# Threshold energy for impact ionisation in parabolic bands

In electron-initiated impact ionisation a conduction electron gives up part of its energy to lift a second electron across the band gap, leaving two conduction electrons and one hole. For a direct gap $E_g$ and isotropic parabolic bands with electron mass $m_e$ and hole mass $m_h$, the least kinetic energy at which this can happen is

$$E_{\mathrm{th}}=E_g\,\frac{2m_e+m_h}{m_e+m_h}. \tag{1}$$

Route 1 below obtains (1) by minimising the energy of the three final carriers. Route 2 obtains it by comparing the energy the fast electron can lose with the energy a pair costs at the same momentum transfer. Both start from the same conservation laws, and neither uses a result of the other.

## Premises and conventions

We write $\mathbf p=\hbar\mathbf k$ for crystal momentum and $p$ for its magnitude. The zero of energy is the conduction-band minimum.

1. **Bands.** There is one conduction band and one valence band, each spin-degenerate, with dispersions $E_c(\mathbf p)=p^2/2m_e$ and $E_v(\mathbf p)=-E_g-p^2/2m_h$. The gap and both masses are positive.
2. **Occupation.** Before the collision the valence band is full, and the conduction band is empty apart from the initiating electron.
3. **Energy.** The energy before and after the collision is the sum of the band energies of the electrons, with no binding between carriers. No phonon or photon takes part, and no electric field does work during the collision.
4. **Momentum.** The total crystal momentum is conserved, with no reciprocal lattice vector added.

Let the initiating electron have momentum $\mathbf p_0$ and kinetic energy $E=p_0^2/2m_e$. It collides with a valence electron of momentum $\mathbf p_v$, and the two end in the conduction band with momenta $\mathbf p_1$ and $\mathbf p_2$. Premises 3 and 4 read

$$E_c(\mathbf p_0)+E_v(\mathbf p_v)=E_c(\mathbf p_1)+E_c(\mathbf p_2),\qquad \mathbf p_0+\mathbf p_v=\mathbf p_1+\mathbf p_2 .$$

The emptied valence state is a hole with momentum $\mathbf p_h=-\mathbf p_v$ and kinetic energy $p_h^2/2m_h$, counted downwards from the valence-band maximum. In terms of the hole the conservation laws become

$$\mathbf p_0=\mathbf p_1+\mathbf p_2+\mathbf p_h, \tag{2}$$

$$E=E_g+\frac{p_1^2}{2m_e}+\frac{p_2^2}{2m_e}+\frac{p_h^2}{2m_h}. \tag{3}$$

We define the **threshold** as the least $E$ for which (2) and (3) have a common solution. Two mass sums recur, the mass of the created pair and the mass of all three final carriers:

$$m_p=m_e+m_h,\qquad M=2m_e+m_h .$$

## Route 1: minimising the final-state energy

The method is to fix $\mathbf p_0$, find the least kinetic energy with which three carriers can carry that momentum, and then require the initiating electron to supply this energy plus the gap.

### The stationary point

Label the final carriers by $i=1,2,h$, with $m_1=m_2=m_e$. Their kinetic energy is

$$K=\sum_i\frac{p_i^2}{2m_i}.$$

To minimise $K$ under the three scalar constraints in (2), introduce a vector Lagrange multiplier $\mathbf u$ and form

$$\mathcal L=K-\mathbf u\cdot\Big(\sum_i\mathbf p_i-\mathbf p_0\Big).$$

Setting the gradient with respect to each $\mathbf p_i$ to zero gives

$$\frac{\mathbf p_1}{m_e}=\frac{\mathbf p_2}{m_e}=\frac{\mathbf p_h}{m_h}=\mathbf u. \tag{4}$$

Each ratio is the gradient of a carrier's energy with respect to its momentum, which is its group velocity. At the stationary point the three carriers therefore move with one common velocity. Inserting $\mathbf p_i=m_i\mathbf u$ into (2) fixes the multiplier as $\mathbf u=\mathbf p_0/M$.

### Proof that it is the global minimum

Any final state that obeys (2) can be written as $\mathbf p_i=m_i\mathbf u+\boldsymbol\delta_i$, with this $\mathbf u$ and with $\sum_i\boldsymbol\delta_i=0$. Expanding the squares,

$$K=\frac12Mu^2+\mathbf u\cdot\sum_i\boldsymbol\delta_i+\sum_i\frac{\delta_i^2}{2m_i}=\frac{p_0^2}{2M}+\sum_i\frac{\delta_i^2}{2m_i}.$$

The last sum is positive unless every $\boldsymbol\delta_i$ vanishes. The minimum is thus

$$K_{\min}=\frac{p_0^2}{2M}=\frac{m_e}{M}\,E. \tag{5}$$

Multiplying a nonzero set of $\boldsymbol\delta_i$ by a common factor keeps their sum zero and changes the last sum continuously from zero to infinity. Hence $K$ takes every value from $K_{\min}$ upwards.

### The energy balance

Equation (3) demands $K=E-E_g$. By the previous step, a final state with this energy exists if and only if

$$E-E_g\ge\frac{m_e}{M}\,E .$$

Collecting the terms in $E$ and using $M-m_e=m_p$ gives $E\,m_p/M\ge E_g$. The least such energy is

$$E_{\mathrm{th}}=E_g\,\frac{M}{m_p}=E_g\,\frac{2m_e+m_h}{m_e+m_h},$$

which is (1).

At threshold all $\boldsymbol\delta_i$ vanish. The two electrons then have the same momentum, which the Pauli principle allows when their spins are opposite. Carrier $i$ has kinetic energy $m_iu^2/2=m_im_eE_{\mathrm{th}}/M^2$, that is,

$$K_1=K_2=E_g\,\frac{m_e^2}{M\,m_p},\qquad K_h=E_g\,\frac{m_e m_h}{M\,m_p}. \tag{6}$$

These add up to $E_g\,m_e/m_p=E_{\mathrm{th}}-E_g$. The excess of the threshold over the gap is the kinetic energy that the products need in order to carry the initial momentum.

## Route 2: energy loss against the pair continuum

The method is to treat the initiating electron as a projectile that hands momentum and energy to the filled valence band. We calculate separately what it can give and what the band can accept.

### What the projectile gives

Let the projectile have velocity $\mathbf v=\mathbf p_0/m_e$ and let it transfer the momentum $\mathbf q=\mathbf p_0-\mathbf p_1$. Its energy loss is

$$W=\frac{p_0^2-|\mathbf p_0-\mathbf q|^2}{2m_e}=vq\cos\theta-\frac{q^2}{2m_e}, \tag{7}$$

where $\theta$ is the angle between $\mathbf q$ and $\mathbf v$.

### What the valence band accepts

Absorbing $\mathbf q$ lifts a valence electron from $\mathbf p_2-\mathbf q$ to the conduction state $\mathbf p_2$. The energy cost is

$$\Omega=E_c(\mathbf p_2)-E_v(\mathbf p_2-\mathbf q)=E_g+\frac{p_2^2}{2m_e}+\frac{|\mathbf q-\mathbf p_2|^2}{2m_h}.$$

Completing the square in $\mathbf p_2$ gives

$$\Omega=E_g+\frac{q^2}{2m_p}+\frac{m_p}{2m_em_h}\left|\mathbf p_2-\frac{m_e}{m_p}\,\mathbf q\right|^2. \tag{8}$$

As $\mathbf p_2$ varies, the last term takes every non-negative value. The pair excitations of momentum $\mathbf q$ therefore fill a continuum whose lower edge is

$$\Omega_0(q)=E_g+\frac{q^2}{2m_p}.$$

### The critical speed

Momentum conservation is built into the definition of $\mathbf q$, and energy conservation is the statement $W=\Omega$. A pair can be created with transfer $\mathbf q$ if and only if the loss lies in the continuum, $W\ge\Omega_0(q)$. With (7) this condition reads

$$vq\cos\theta\ \ge\ E_g+\frac{q^2}{2\mu},\qquad \frac1\mu=\frac1{m_e}+\frac1{m_p}. \tag{9}$$

Here $\mu=m_em_p/M$ is the reduced mass of the projectile and the pair. The transfer $q=0$ fails (9) because $E_g>0$, so we may divide by $q$ and rearrange the right-hand side:

$$v\cos\theta\ \ge\ \frac{E_g}{q}+\frac{q}{2\mu}=\sqrt{\frac{2E_g}{\mu}}+\left(\sqrt{\frac{E_g}{q}}-\sqrt{\frac{q}{2\mu}}\right)^2. \tag{10}$$

The left-hand side is largest for $\theta=0$. The right-hand side is smallest when the bracket vanishes. Since the direction and the magnitude of $\mathbf q$ can be chosen independently, the least speed that satisfies (10), and the transfer at which it does so, are

$$v_{\mathrm{th}}=\sqrt{\frac{2E_g}{\mu}},\qquad q_*=\sqrt{2\mu E_g}=\mu v_{\mathrm{th}}. \tag{11}$$

The kinetic energy of the projectile at this speed is

$$E_{\mathrm{th}}=\frac12m_ev_{\mathrm{th}}^2=E_g\,\frac{m_e}{\mu}=E_g\left(1+\frac{m_e}{m_e+m_h}\right),$$

which is again (1).

### Allowed transfers above threshold

For $E>E_{\mathrm{th}}$, setting $\theta=0$ in (9) gives the quadratic inequality $q^2-2\mu vq+2\mu E_g\le0$. The allowed magnitudes of the transfer lie between its roots. By (10), the allowed directions fill a cone of half-angle $\theta_{\max}$ about $\mathbf v$. Using $v_{\mathrm{th}}^2/v^2=E_{\mathrm{th}}/E$,

$$q_\pm=\mu v\left(1\pm\sqrt{1-\frac{E_{\mathrm{th}}}{E}}\right),\qquad \cos\theta_{\max}=\sqrt{\frac{E_{\mathrm{th}}}{E}}. \tag{12}$$

As $E$ falls to $E_{\mathrm{th}}$, the interval shrinks to the point $q_*$ and the cone closes onto the forward direction.

## Consequences

**The two routes give the same final state.** At threshold, (11) gives $\mathbf q=\mu\mathbf v=(m_p/M)\,\mathbf p_0$, so the projectile keeps $\mathbf p_1=(m_e/M)\,\mathbf p_0$. The pair sits on the continuum edge, where (8) requires $\mathbf p_2=(m_e/m_p)\,\mathbf q=(m_e/M)\,\mathbf p_0$. The hole takes the remainder, $\mathbf p_h=(m_h/M)\,\mathbf p_0$. All three velocities equal $\mathbf p_0/M$, as in (4).

**Bounds.** The fraction $m_e/(m_e+m_h)$ lies between 0 and 1, so $E_g<E_{\mathrm{th}}<2E_g$. The threshold tends to $E_g$ as $m_h/m_e\to\infty$ and to $2E_g$ as $m_h/m_e\to0$. For equal masses it is $\tfrac32E_g$.

**Hole-initiated ionisation.** An initiating hole leaves two holes and one electron. The conservation laws are (2) and (3) with the roles of electrons and holes exchanged, so exchanging the masses in (1) gives

$$E_{\mathrm{th}}^{(h)}=E_g\,\frac{2m_h+m_e}{m_e+m_h}. \tag{13}$$

The two thresholds add up to $3E_g$. Their difference is $E_{\mathrm{th}}^{(h)}-E_{\mathrm{th}}=E_g(m_h-m_e)/m_p$, so the lighter carrier has the lower threshold.

## Worked example: a two-band model for InN

We represent electron-initiated ionisation in InN by a model semiconductor that obeys premises 1 to 4. Its assumed parameters are a gap of 0.7 eV, an electron mass of 0.07 $m_0$ and a hole mass of 0.6 $m_0$, where $m_0$ is the free-electron mass. The results below belong to this model and are not data for the material.

| Quantity | Formula | Model value |
|---|---|---|
| Electron threshold | (1) | 0.773 eV |
| Threshold in units of the gap | $E_{\mathrm{th}}/E_g$ | 1.10 |
| Initial wave number | $\sqrt{2m_eE_{\mathrm{th}}}/\hbar$ | 1.19 nm$^{-1}$ |
| Initial speed | (11) | 1.97 × 10⁶ m/s |
| Common final speed | $u=m_ev_{\mathrm{th}}/M$ | 1.86 × 10⁵ m/s |
| Kinetic energy of each final electron | (6) | 6.92 meV |
| Kinetic energy of the hole | (6) | 59.3 meV |
| Transferred wave number | $q_*/\hbar$ | 1.08 nm$^{-1}$ |
| Hole threshold | (13) | 1.33 eV |

The electron threshold exceeds the gap by 73.1 meV. The hole carries the fraction $m_h/M$ of this excess and the same fraction of the momentum, here 81 %.

For an electron with a kinetic energy of 1 eV, (12) allows transferred wave numbers from 0.643 to 1.81 nm$^{-1}$, in directions within 28.4° of its velocity.

The energy $W$ that the electron loses in a forward transfer ($\theta=0$) is compared in the figure with the least energy $\Omega_0$ that a pair costs, both as functions of $q/\hbar$ for the model's gap and masses. For $E=E_g$ the loss stays below the continuum edge at every transfer, and for $E=E_{\mathrm{th}}$, here 0.773 eV, it touches the edge at the single point $q_*$. For $E$ = 1 eV it lies inside the continuum between $q_-$ and $q_+$, where a pair can be created.

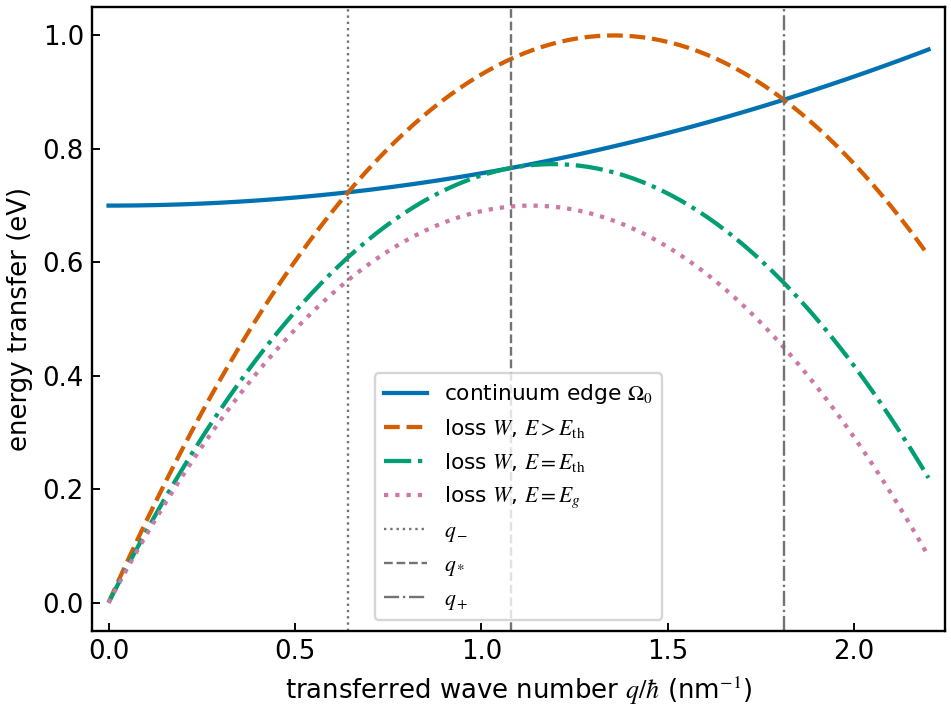

## What each route assumes

### Shared premises

Both routes rest on premises 1 to 4 through (2) and (3). The threshold is defined by the conservation laws, so the strength of the interaction enters neither route.

Premise 1 can be restricted to a finite energy range. By (3), in any process with $E\le E_{\mathrm{th}}$ each final carrier has a kinetic energy of at most $E_{\mathrm{th}}-E_g$. States beyond these energies take no part in such a process. Equation (1) therefore holds if the conduction band is parabolic up to $E_{\mathrm{th}}$ above its minimum, the valence band is parabolic down to $E_{\mathrm{th}}-E_g$ below its maximum, and no other states lie in those ranges.

### Route 1

For this comparison write the kinetic energies as general functions $\varepsilon_e(\mathbf p)$ and $\varepsilon_h(\mathbf p)$.

- **Differentiability** gives the equal-velocity condition. The Lagrange equations read $\nabla\varepsilon_e(\mathbf p_1)=\nabla\varepsilon_e(\mathbf p_2)=\nabla\varepsilon_h(\mathbf p_h)=\mathbf u$ for any differentiable bands.
- **Strict convexity** makes the stationary point the unique global minimum, because the constraint (2) is linear. For parabolic bands it follows from the positive masses.
- **Isotropy** makes $K_{\min}$ independent of the direction of $\mathbf p_0$, so that one threshold serves for all directions.
- **Parabolicity** makes momentum proportional to velocity. This turns $K_{\min}$ into the fixed fraction $m_e/M$ of $E$ and makes the energy balance linear.

### Route 2

- **A labelling of the electrons** singles out one of them as the scattered projectile. Equations (2) and (3) are symmetric under exchange of $\mathbf p_1$ and $\mathbf p_2$, so the labelling loses no solution.
- **Continuity and unbounded growth** of the kinetic energies make the pair energies at fixed $\mathbf q$ fill a half-line. The criterion $\varepsilon_e(\mathbf p_0)-\varepsilon_e(\mathbf p_0-\mathbf q)\ge\Omega_0(\mathbf q)$, with $\Omega_0$ the least pair energy, then holds without derivatives or convexity.
- **Isotropy** makes the continuum edge independent of the direction of $\mathbf q$, so that the angle $\theta$ enters the criterion through the energy loss alone.
- **Parabolicity** enters twice. It makes the loss (7) linear in $v$, and it makes the edge quadratic in $q$. The two terms in $q^2$ then combine into the single reduced mass $\mu$.

### Changing the band shape

The gap and the band-edge masses do not fix the threshold once parabolicity is dropped. To show this, keep the model's parameters and its valence band, and assume instead the conduction band

$$\varepsilon_e(p)=\frac{E_g}{2}\,\big[w(p)-1\big],\qquad w(p)=\sqrt{1+\frac{2p^2}{m_eE_g}} .$$

Its curvatures along and across $\mathbf p$ are $1/(m_ew^3)$ and $1/(m_ew)$. Both equal $1/m_e$ at $p=0$ and both are positive, so the band has the same edge mass and is strictly convex. Route 1 then gives $\mathbf p_1=\mathbf p_2$, with all momenta parallel, and the threshold follows from

$$u=\frac{p_1}{m_e\,w(p_1)},\qquad p_0=2p_1+m_hu,\qquad \varepsilon_e(p_0)=E_g+2\varepsilon_e(p_1)+\frac12m_hu^2 .$$

These equations have at most one solution. Equal velocities imply $dK_{\min}/dp_0=u$, so the surplus $\varepsilon_e(p_0)-E_g-K_{\min}$ has the derivative $\varepsilon_e'(p_0)-\varepsilon_e'(p_1)$. This is positive because $p_0>p_1$ and the band is strictly convex.

Solving numerically for $p_1$ gives a threshold of 0.890 eV. This is 15 % above the 0.773 eV that (1) gives for parabolic bands with the same gap and the same band-edge masses.